\section*{Near-surface vacancy dose from recoil displacement}

A silicon ion that passes through a thin silicon film knocks atoms forward. Some of them leave the film through its rear face, and each such exit lowers the number of atoms in the film by one. The net vacancy dose of the film follows from an atom balance, derived below in two ways and then evaluated for a 160~keV implant.

\subsection*{Quantities and result}

Depth $x$ is measured from the surface into the target, and all quantities are averaged over the surface area. The film occupies $0<x<d$. It is a silicon layer on a silicon wafer, modelled as one continuous crystal, so $x=d$ is a plane and not a change of material.

\begin{itemize}
\item $N_d(x)$ is the number of atomic displacements per volume, each counted at its starting depth. A displacement that ends on a vacated site is counted too.
\item $p(s|x)$ is the normalised distribution of the depth shift $s$ of an atom that starts at $x$. Forward shifts have $s>0$. No shift is longer than a reach $r<d$.
\item $\delta(x)=\int s\,p\,ds$ is the mean forward shift, and $m_2(x)=\int s^2p\,ds$ is the mean square shift.
\item $C(x)$ is the volume density of stopped silicon ions.
\item $V(d)$ is the number of vacancies minus the number of interstitials between the surface and $d$, per area.
\end{itemize}

The crystal has no net vacancies before the implant, its sites are fixed, and no atom leaves through the surface, which means that sputtering is neglected. Defects do not yet migrate across $x=0$ or $x=d$. The result is
\begin{equation}
V(d)=N_d(d)\,\delta(d)-\int_0^d C(x)\,dx .
\label{eq:result}
\end{equation}
It holds to leading order when
\begin{equation}
\frac12\left|\frac{d}{dx}\bigl(N_d m_2\bigr)\right|_{x=d}\ll N_d(d)\,\delta(d)
\label{eq:cond}
\end{equation}
and the terms with third and higher moments of $s$ are small as well. If $N_dm_2$ varies over a length $L$, condition (\ref{eq:cond}) reads $m_2\ll 2L\delta$. A small mean shift does not ensure this: forward and backward shifts cancel in $\delta$ but add in $m_2$.

\subsection*{Derivation 1: counting atoms that cross the plane}

\textbf{Step 1: balance.} Vacancies minus interstitials equals sites minus atoms. The number of sites in the layer is fixed, so $V(d)$ equals the atoms lost minus the atoms gained. With the surface closed, displaced atoms enter or leave through $x=d$, and each ion that stops in the layer adds one atom. If $J$ is the number of displaced atoms that cross $x=d$ forward minus the number that cross it backward, per area, then
\begin{equation}
V(d)=J-\int_0^d C(x)\,dx .
\label{eq:balance}
\end{equation}

\textbf{Step 2: crossings.} An atom with shift $s>0$ crosses forward if it starts between $d-s$ and $d$. An atom with $s<0$ crosses backward if it starts between $d$ and $d+|s|$. Hence
\begin{equation}
J=\int_0^{r}\!ds\int_{d-s}^{d}\!N_d\,p\,dx-\int_{-r}^{0}\!ds\int_{d}^{d-s}\!N_d\,p\,dx .
\end{equation}
Exchanging the limits of the last inner integral absorbs its minus sign, and both parts take one form:
\begin{equation}
J=\int_{-r}^{r}ds\int_{d-s}^{d}N_d(x)\,p(s|x)\,dx .
\label{eq:J}
\end{equation}

\textbf{Step 3: expansion.} For fixed $s$, expand the integrand about $x=d$. Since $\int_{d-s}^{d}dx=s$ and $\int_{d-s}^{d}(x-d)\,dx=-s^2/2$,
\begin{equation}
\int_{d-s}^{d}N_d\,p\,dx=s\,N_d(d)\,p(s|d)-\frac{s^2}{2}\left.\frac{\partial (N_d\,p)}{\partial x}\right|_{x=d}+\dots
\end{equation}
Integration over $s$ turns the powers of $s$ into moments:
\begin{equation}
J=N_d(d)\,\delta(d)-\frac12\left.\frac{d}{dx}\bigl(N_d m_2\bigr)\right|_{x=d}+\dots
\label{eq:J2}
\end{equation}
Under condition (\ref{eq:cond}) the first term remains. Inserted in (\ref{eq:balance}), it gives (\ref{eq:result}).

\subsection*{Derivation 2: weighting defects with a smooth function}

This route uses no crossing count. It assigns a weight to every vacancy and interstitial and compares the weighted sums.

\textbf{Step 1: weight.} Let $w(y)$ be a smooth function of unit area that vanishes outside an interval around $d$. The interval lies deeper than $r$. Define
\begin{equation}
g(x)=\int_x^\infty w(y)\,dy,\qquad g'(x)=-w(x).
\end{equation}
The weight $g$ is 1 between the surface and the interval, and 0 beyond it.

\textbf{Step 2: weighted sum.} A displacement from $x$ to $x+s$ creates a vacancy of weight $g(x)$ and an interstitial of weight $g(x+s)$. If the atom fills a vacancy instead, the difference is the same. A stopped ion contributes $-g(x)$. With $v(x)$ as the net vacancy density,
\begin{equation}
\int_0^\infty g\,v\,dx=\int_0^\infty\!dx\,N_d\int\!ds\,p\,\bigl[g(x)-g(x+s)\bigr]-\int_0^\infty g\,C\,dx .
\label{eq:weak}
\end{equation}

\textbf{Step 3: expansion of the weight.} Because $g'=-w$ and $g''=-w'$,
\begin{equation}
g(x)-g(x+s)=s\,w(x)+\frac{s^2}{2}\,w'(x)+\dots
\end{equation}
Averaging over $s$ and integrating the second term by parts, with $w=0$ at both ends, gives
\begin{equation}
\int_0^\infty\!dx\,N_d\int\!ds\,p\,\bigl[g(x)-g(x+s)\bigr]
=\int_0^\infty w\left[N_d\delta-\frac12\frac{d}{dx}\bigl(N_dm_2\bigr)\right]dx+\dots
\label{eq:window}
\end{equation}

\textbf{Step 4: return to the layer.} Insert the definition of $g$ and exchange the order of integration:
\begin{equation}
\int_0^\infty g\,v\,dx=\int_0^\infty w(y)\,V(y)\,dy,\qquad V(y)=\int_0^y v\,dx .
\label{eq:swap}
\end{equation}
The same exchange turns the ion term into $\int w(y)\left[\int_0^yC\,dx\right]dy$. Equation (\ref{eq:weak}) becomes
\begin{equation}
\int_0^\infty w(y)\left[V(y)-N_d\delta+\frac12\frac{d}{dy}\bigl(N_dm_2\bigr)+\int_0^yC\,dx+\dots\right]dy=0 .
\end{equation}
This holds for every admissible $w$, so the continuous bracket vanishes at $y=d$. Condition (\ref{eq:cond}) removes the second-moment term, and (\ref{eq:result}) follows.

\subsection*{What each route assumes}

Both routes use the fixed sites, the closed surface, the absence of migration across the two boundaries, the reach $r<d$ and small higher moments.

\begin{itemize}
\item \textbf{Derivation 1} expands the source. It assumes that $N_d(x)\,p(s|x)$ is smooth in $x$ near $d$ for each separate shift $s$.
\item \textbf{Derivation 2} expands the weight. It assumes that the moments $N_d\delta$ and $N_dm_2$ are smooth near $d$ and that $V$ is continuous there. It places no smoothness condition on $p$ at each separate $s$.
\end{itemize}

\subsection*{Worked case}

Take an ion energy of 160~keV, a dose $\Phi$ of 10¹⁴~cm$^{-2}$ and a film thickness $d$ of 60~nm. The displacement and ion profiles are modelled as
\begin{equation}
N_d(x)=\Phi\,n_p\,e^{-(x-x_d)^2/(2\sigma_d^2)},\qquad
C(x)=\frac{\Phi}{\sqrt{2\pi}\,\sigma_i}\,e^{-(x-R_p)^2/(2\sigma_i^2)}
\end{equation}
for $x>0$. The following parameters are assumed for this energy, so the numbers below belong to the model:

\begin{itemize}
\item peak displacement yield per ion and depth, $n_p$: 8~nm$^{-1}$;
\item displacement peak $x_d$ and width $\sigma_d$: 160~nm and 90~nm;
\item ion peak $R_p$ and width $\sigma_i$: 230~nm and 80~nm;
\item mean forward shift $\delta$, independent of depth: 0.2~nm;
\item shifts near the plane spread uniformly from $\delta-b$ to $\delta+b$, with $b$ equal to 2~nm.
\end{itemize}

The stopped-ion dose in the film and the mean square shift are
\begin{equation}
\int_0^dC\,dx=\frac{\Phi}{2}\left[\operatorname{erf}\frac{d-R_p}{\sqrt2\,\sigma_i}+\operatorname{erf}\frac{R_p}{\sqrt2\,\sigma_i}\right],\qquad
m_2=\delta^2+\frac{b^2}{3}.
\end{equation}

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
$N_d(d)$ & 4.32 × 10²¹~cm$^{-3}$ \\
$N_d(d)\,\delta$ & 8.63 × 10¹³~cm$^{-2}$ \\
Ions stopped in the film & 1.48 × 10¹²~cm$^{-2}$ \\
$V(d)$ from (\ref{eq:result}) & 8.48 × 10¹³~cm$^{-2}$ \\
$V(d)$ with the second-moment term & 8.12 × 10¹³~cm$^{-2}$ \\
\hline
\end{tabular}
\end{center}

The second-moment term is 4.2\,\% of $N_d\delta$, which checks condition (\ref{eq:cond}) for this model. The leading result corresponds to 0.848 net vacancies per ion of dose and to a mean net vacancy density $V/d$ of 1.41 × 10¹⁹~cm$^{-3}$.

Recombination inside the film removes one vacancy and one interstitial at a time and leaves $V$ unchanged. Since $V$ is positive here, vacancies remain after every interstitial in the film has recombined.

The result is linear in $\delta$: a rise of $\delta$ by 1\,\% raises $V$ by 1.02\,\%. The uncertainty of the assumed mean shift therefore passes directly into the vacancy dose.

If the plane is moved into the wafer with the same $\delta$, the leading balance vanishes at a depth of 275~nm. There the forward displacement of atoms is cancelled by the ions stopped above the plane. Far below all damage $N_d\delta$ is zero, and $V$ equals minus the total stopped dose: the target as a whole holds one extra atom per stopped ion, while the film holds net vacancies.

The net vacancy dose $V$ is positive for planes shallower than 275~nm and negative for deeper ones, because the curve of $N_d\delta$ falls below that of the stopped ions there. Plotted against the depth $y$ of the plane are $V$ from (\ref{eq:result}) and the two terms whose difference it is, with the dose fixed at 10¹⁴~cm$^{-2}$, $\delta$ at 0.2~nm and the profile parameters as in the worked case.

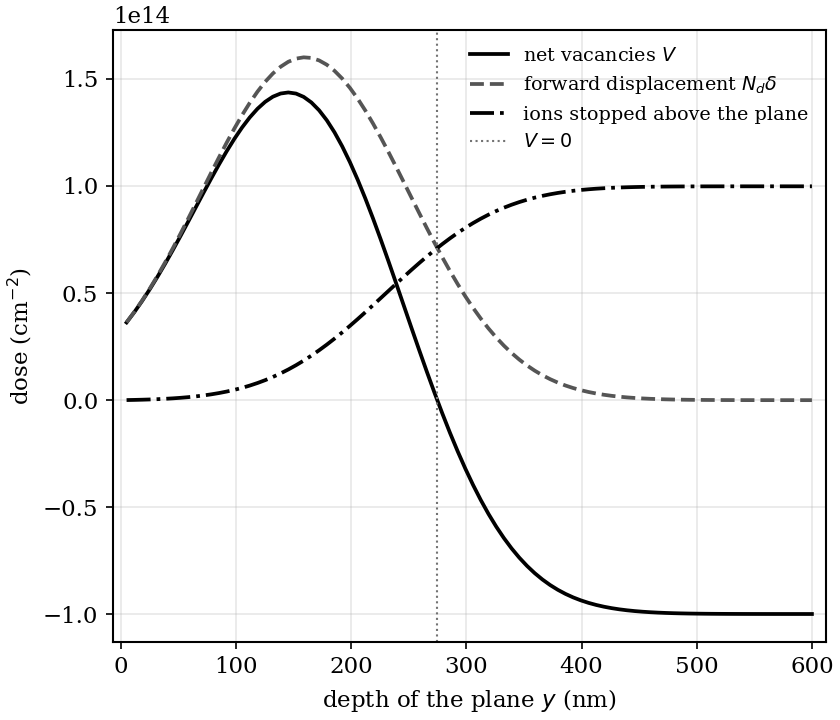

